# Brightness maximum in an isothermal exponential corona

Let a plasma of uniform temperature thin out exponentially above a flat target, and let its line source function be proportional to its density. With $S_0$ the source function at the base and $\tau$ the total optical depth along the outward ray, the emergent radiance is

$$I=S_0\,F(\tau),\qquad F(\tau)=\frac{1-(1+\tau)e^{-\tau}}{\tau}.$$

At fixed $S_0$ it has one maximum, at $\tau_*=$ 1.793, with the value 0.298 $S_0$. Beyond this maximum a larger optical depth gives a darker line. The derivation starts from the rate balance of the two line levels, bounds the effect of reabsorbed photons, and ends with the 1s–2p line of Li$^{2+}$.

## 1. Premises and conventions

The height $z$ is measured outward from the target surface at $z=0$. Radiance $I_\nu$ is taken per unit area, solid angle and frequency. The premises are as follows.

1. **Geometry.** The plasma fills a straight column of radius $a$ that stands on the target. Its properties depend on $z$ alone inside the column, and the space outside is empty. The observer looks down the axis.
2. **Density.** The electron density $n_e$ and the density $n_1$ of ions in the lower level fall with the same scale height $H$:
$$\frac{n_e(z)}{n_e(0)}=\frac{n_1(z)}{n_1(0)}=e^{-z/H}.$$
3. **Temperature and motion.** The temperature $T$ is uniform and common to ions and electrons, the electrons are Maxwellian, and there is no bulk motion.
4. **Levels.** The line joins a lower level 1 and an upper level 2, which are coupled by electron impact, spontaneous emission and absorption of line photons. The populations are steady. Induced emission is left out.
5. **Profile.** Emission and absorption share one normalised profile $\phi(\nu)$, the same at all heights and largest at the line centre $\nu_0$. The line is narrow, so $\nu$ is set to $\nu_0$ in all factors other than $\phi$.
6. **Boundaries.** No line radiation enters the column from the target or from outside. There is no continuum absorption or emission.

The Einstein coefficient $B_{12}$ is defined by the absorption rate $B_{12}\bar J$ per ion in level 1, where

$$\bar J=\int\phi(\nu)J_\nu\,d\nu,\qquad J_\nu=\frac{1}{4\pi}\int I_\nu\,d\Omega .$$

The emission and absorption coefficients are then

$$j_\nu=\frac{h\nu_0}{4\pi}\,n_2A_{21}\,\phi(\nu),\qquad \kappa_\nu=\frac{h\nu_0}{4\pi}\,n_1B_{12}\,\phi(\nu).$$

## 2. Why the source function follows the density

The source function is the ratio of the two coefficients. The profile cancels, so it does not depend on frequency within the line:

$$S=\frac{j_\nu}{\kappa_\nu}=\frac{n_2A_{21}}{n_1B_{12}} .$$

Let $q_{12}$ and $q_{21}$ be the rate coefficients for excitation and de-excitation by electrons. In the steady state the gains and losses of level 2 are equal:

$$n_1\left(n_eq_{12}+B_{12}\bar J\right)=n_2\left(A_{21}+n_eq_{21}\right).$$

Solving for $n_2/n_1$ and inserting the result into $S$ gives

$$S=\frac{S_c+\bar J}{1+\epsilon},\qquad S_c=\frac{n_eq_{12}}{B_{12}},\qquad \epsilon=\frac{n_eq_{21}}{A_{21}} .$$

Here $S_c$ is the part created by collisions. At uniform temperature $q_{12}$ is the same at all heights, so

$$S_c(z)=S_0e^{-z/H},\qquad S_0=\frac{n_e(0)\,q_{12}}{B_{12}} .$$

Thus $S$ is proportional to density when two quantities are small: the collisional loss $\epsilon$ and the photon feedback $\bar J$. The first is largest at the base, where it is called $\epsilon_0$. The second depends on the width of the column and is bounded next.

## 3. Bound on the photon feedback

Every line photon that reaches a point $\mathbf r$ was emitted elsewhere in the column. With the volume element $dV'=s^2\,ds\,d\Omega$ at distance $s=|\mathbf r-\mathbf r'|$, the formal solution of the transfer equation gives

$$J_\nu(\mathbf r)=\frac{1}{4\pi}\int\frac{\kappa_\nu(\mathbf r')\,S(\mathbf r')\,e^{-t_\nu(\mathbf r,\mathbf r')}}{|\mathbf r-\mathbf r'|^2}\,dV' ,$$

where $t_\nu(\mathbf r,\mathbf r')$ is the optical depth between the two points. Three replacements can raise the right-hand side but cannot lower it:

- the exponential is replaced by 1;
- $\kappa_\nu$ is replaced by its largest value $\kappa_0$, found at the base and at line centre;
- $S$ is replaced by its largest value $S_{\max}$, taken to be finite.

Extending the column to infinite length in both directions also cannot lower the integral. For a point on the axis, with $\rho$ the distance from the axis, the remaining integral is

$$\int_0^a 2\pi\rho\,d\rho\int_{-\infty}^{\infty}\frac{dz'}{\rho^2+z'^2}
=\int_0^a2\pi\rho\,\frac{\pi}{\rho}\,d\rho=2\pi^2a .$$

For a point off the axis the integral along $z'$ is again $\pi$ divided by the transverse distance. Compare the cross-section of the column with a disc of equal area centred on that point. The parts of the cross-section outside this disc lie farther from the point than $a$, and the parts of the disc that they leave unfilled lie closer than $a$. The centred disc therefore gives the larger integral, and $2\pi^2a$ is a bound for all points of the column.

Since $\phi$ is normalised, averaging over the profile preserves the bound:

$$\bar J\le\delta\,S_{\max},\qquad \delta=\frac{\pi}{2}\,\kappa_0a .$$

From Section 2, $S\le S_c+\bar J\le S_0+\delta S_{\max}$. Taking the largest value on the left gives, for $\delta<1$,

$$S_{\max}\le\frac{S_0}{1-\delta}.$$

Together with $\bar J\ge0$ and $\epsilon\le\epsilon_0$ this encloses the source function:

$$\frac{S_c(z)}{1+\epsilon_0}\;\le\;S(z)\;\le\;S_c(z)+\frac{\delta}{1-\delta}\,S_0 .$$

In the limit $\epsilon_0\to0$ and $\delta\to0$ the source function becomes $S_0e^{-z/H}$. The second limit is reached with a slender column: $\kappa_0a$ tends to zero while $\kappa_0H$ keeps a fixed value. The column is then transparent sideways and can still be opaque along its axis.

## 4. Radiance along the axis

Along the outward axis the transfer equation is

$$\frac{dI_\nu}{dz}=-\kappa_\nu I_\nu+\kappa_\nu S .$$

The optical depth between height $z$ and the observer is

$$t(z)=\int_z^\infty\kappa_\nu(z')\,dz'=\tau e^{-z/H},\qquad \tau=\kappa_\nu(0)\,H ,$$

because $\kappa_\nu$ is proportional to $n_1$. Hence $dt=-\kappa_\nu\,dz$, and the transfer equation becomes

$$\frac{dI_\nu}{dt}=I_\nu-S\quad\Longrightarrow\quad\frac{d}{dt}\left(I_\nu e^{-t}\right)=-S\,e^{-t}.$$

Integrate from the observer at $t=0$ to the target at $t=\tau$. The outward radiance vanishes at the target by premise 6, so the emergent radiance is

$$I=\int_0^\tau S\,e^{-t}\,dt .$$

In the limit of Section 3, $S=S_0e^{-z/H}=S_0t/\tau$. The source function is linear in optical depth, and integration by parts gives

$$I=\frac{S_0}{\tau}\int_0^\tau t\,e^{-t}\,dt
=\frac{S_0}{\tau}\Big[-(1+t)e^{-t}\Big]_0^\tau
=S_0\,\frac{1-(1+\tau)e^{-\tau}}{\tau}=S_0F(\tau).$$

For finite $\epsilon_0$ and $\delta$, the bounds on $S$ can be inserted into the same integral. Since $\int_0^\tau e^{-t}dt=1-e^{-\tau}$,

$$\frac{S_0F(\tau)}{1+\epsilon_0}\;\le\;I\;\le\;S_0\left[F(\tau)+\frac{\delta}{1-\delta}\left(1-e^{-\tau}\right)\right].$$

## 5. The maximum

For small $\tau$ the expansion $e^{-\tau}=1-\tau+\tau^2/2-\dots$ gives $F\to\tau/2$. For large $\tau$ the exponential term vanishes and $F\to1/\tau$. The function rises from zero and returns to zero, so it has a maximum between. Its derivative is

$$F'(\tau)=e^{-\tau}-\frac{1-(1+\tau)e^{-\tau}}{\tau^2}
=\frac{e^{-\tau}}{\tau^2}\left(1+\tau+\tau^2-e^{\tau}\right).$$

The sign is that of the last bracket. With the power series of $e^\tau$,

$$1+\tau+\tau^2-e^\tau=\tau^2\left(\frac12-\sum_{k=3}^{\infty}\frac{\tau^{k-2}}{k!}\right).$$

The sum grows steadily from zero without limit, so the bracket on the right changes sign once, from positive to negative. There is one stationary point, and it is the maximum:

$$e^{\tau_*}=1+\tau_*+\tau_*^2 ,\qquad \tau_*= \text{the positive root}.$$

Numerically $\tau_*=$ 1.7933. The root condition can be written as $1-(1+\tau_*)e^{-\tau_*}=\tau_*^2e^{-\tau_*}$, which turns the peak value into

$$F(\tau_*)=\tau_*e^{-\tau_*}=\frac{\tau_*}{1+\tau_*+\tau_*^2}.$$

This equals 0.2984. Differentiating $F'$ once more and using the root condition gives the curvature

$$F''(\tau_*)=-\frac{\tau_*-1}{\tau_*}\,e^{-\tau_*},$$

which is negative because $\tau_*>1$. Near its top the curve is therefore

$$\frac{F(\tau)}{F(\tau_*)}=1-\frac{\tau_*-1}{2\tau_*^2}(\tau-\tau_*)^2+\dots$$

## 6. What the maximum means

For $\tau>1$ the layer at unit optical depth lies at $z=H\ln\tau$, where the source function is $S_0/\tau$. The radiance is this value multiplied by $1-(1+\tau)e^{-\tau}$. The multiplier grows with $\tau$ towards 1, while $S_0/\tau$ falls. Beyond $\tau_*$ the fall prevails: a more opaque line shows a higher layer, where fewer collisions feed the upper level. The temperature is the same in all layers and plays no part in the darkening.

If the source function were the constant $S_0$, the integral of Section 4 would give $S_0(1-e^{-\tau})$, which rises with $\tau$ throughout. The outward fall of $S$ is thus the cause of the maximum.

The plot below compares the two radiances as functions of $\tau$ at fixed $S_0$. With the exponentially falling source function the radiance peaks at $\tau_*=$ 1.793 and then declines, whereas with the constant one it keeps rising towards $S_0$.

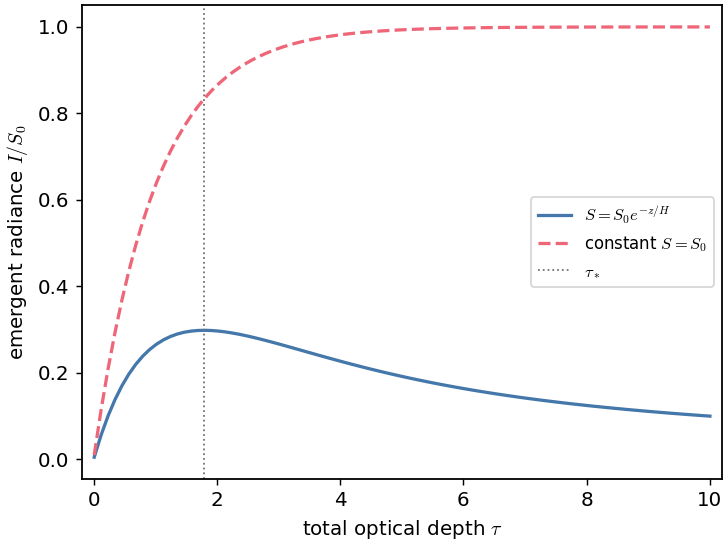

**Which quantity is varied.** The comparison holds at fixed $S_0$. Two lines with equal $S_0$ and optical depths above $\tau_*$ obey it: the stronger one is darker. If $\tau$ is instead raised by multiplying all densities by a common factor, $S_0$ grows in proportion to $\tau$. The radiance is then proportional to

$$\tau F(\tau)=1-(1+\tau)e^{-\tau},\qquad \frac{d}{d\tau}\big[\tau F(\tau)\big]=\tau e^{-\tau}>0 ,$$

and it has no maximum.

**A single line.** Fixed $S_0$ is realised within one line, because $S$ does not depend on frequency there. Take a Gaussian profile of Doppler width $\Delta$,

$$\phi(\nu)=\frac{e^{-x^2}}{\sqrt\pi\,\Delta},\qquad x=\frac{\nu-\nu_0}{\Delta},\qquad \Delta=\nu_0\sqrt{\frac{2k_BT}{Mc^2}},$$

with $M$ the ion mass. The optical depth is $\tau(x)=\tau_0e^{-x^2}$, where $\tau_0=\kappa_0H$, and the line shape is $I(x)=S_0F(\tau_0e^{-x^2})$. If $\tau_0\le\tau_*$, the line has one peak at its centre. If $\tau_0>\tau_*$, the centre is a minimum between two equal peaks of height $S_0F(\tau_*)$ at

$$x=\pm x_*,\qquad x_*=\sqrt{\ln\frac{\tau_0}{\tau_*}} .$$

An isothermal column can therefore show a self-reversed line.

## 7. Illustration: the Li$^{2+}$ resonance line above a flat lithium target

**Atomic data.** The ion is treated as a nonrelativistic one-electron system with nuclear charge $Z=3$ and a fixed nucleus, so fine structure is left out. The 1s–2p transition has

$$h\nu_0=\frac38Z^2E_h,\qquad f=\frac{2^{13}}{3^9},\qquad \frac{g_1}{g_2}=\frac13 ,$$

where $E_h$ is the Hartree energy, $f$ the absorption oscillator strength and $g_1,g_2$ the statistical weights. The wavelength is 13.5 nm. The cross-section at line centre and the decay rate are

$$\sigma_0=\frac{e^2f}{4\varepsilon_0m_ec}\,\frac{1}{\sqrt\pi\,\Delta},\qquad A_{21}=\frac{2\pi e^2\nu_0^2}{\varepsilon_0m_ec^3}\,\frac{g_1}{g_2}\,f .$$

**Assumed column.** The model column has these assumed parameters:

| Quantity | Assumed value |
|---|---|
| temperature $k_BT$ | 20 eV |
| scale height $H$ | 1 mm |
| column radius $a$ | 5 µm |
| Li$^{2+}$ ground-level density at the base | 1.5 × 10¹⁶ cm$^{-3}$ |
| electron density at the base | 5 × 10¹⁶ cm$^{-3}$ |
| de-excitation coefficient $q_{21}$ | 5 × 10⁻¹⁰ cm$^3$ s$^{-1}$ |

**Optical depth.** With the ion mass 7.016 amu, $\sigma_0=$ 3.59 × 10⁻¹⁵ cm$^2$. The optical depth at line centre is $\tau_0=n_1(0)\sigma_0H=$ 5.38, which lies above $\tau_*$. The line is self-reversed.

**Radiance.** In the limiting formula the centre has the radiance 0.180 $S_0$ and the two peaks have 0.298 $S_0$. The centre thus reaches 60.4 % of the peak radiance. The peaks lie at $x_*=$ 1.05, which is a wavelength offset of 0.00111 nm on either side.

**Absolute scale.** For Maxwellian electrons detailed balance gives $q_{12}=(g_2/g_1)\,q_{21}\,e^{-h\nu_0/k_BT}$. With the Einstein relations $g_1B_{12}=g_2B_{21}$ and $A_{21}=(2h\nu_0^3/c^2)B_{21}$, the base source function becomes

$$S_0=\frac{2h\nu_0^3}{c^2}\,\epsilon_0\,e^{-h\nu_0/k_BT}.$$

This is 8.06 × 10⁻⁷ W m$^{-2}$ sr$^{-1}$ Hz$^{-1}$, and the peaks have 2.40 × 10⁻⁷ in the same unit.

**Check of the premises.** The collisional loss is $\epsilon_0=$ 4.92 × 10⁻⁴, and the feedback parameter is $\delta=\pi\tau_0a/(2H)=$ 0.0423. The bounds of Section 4 then place the radiance at line centre at or below 0.224 $S_0$, and the radiance at $x=\pm x_*$ at or above 0.298 $S_0$. The centre remains darker with reabsorbed photons included. The ratio of induced emission to absorption is $g_1n_2/(g_2n_1)=Sc^2/(2h\nu_0^3)$, which by the bound on $S_{\max}$ is at most 5.21 × 10⁻⁶ in this column.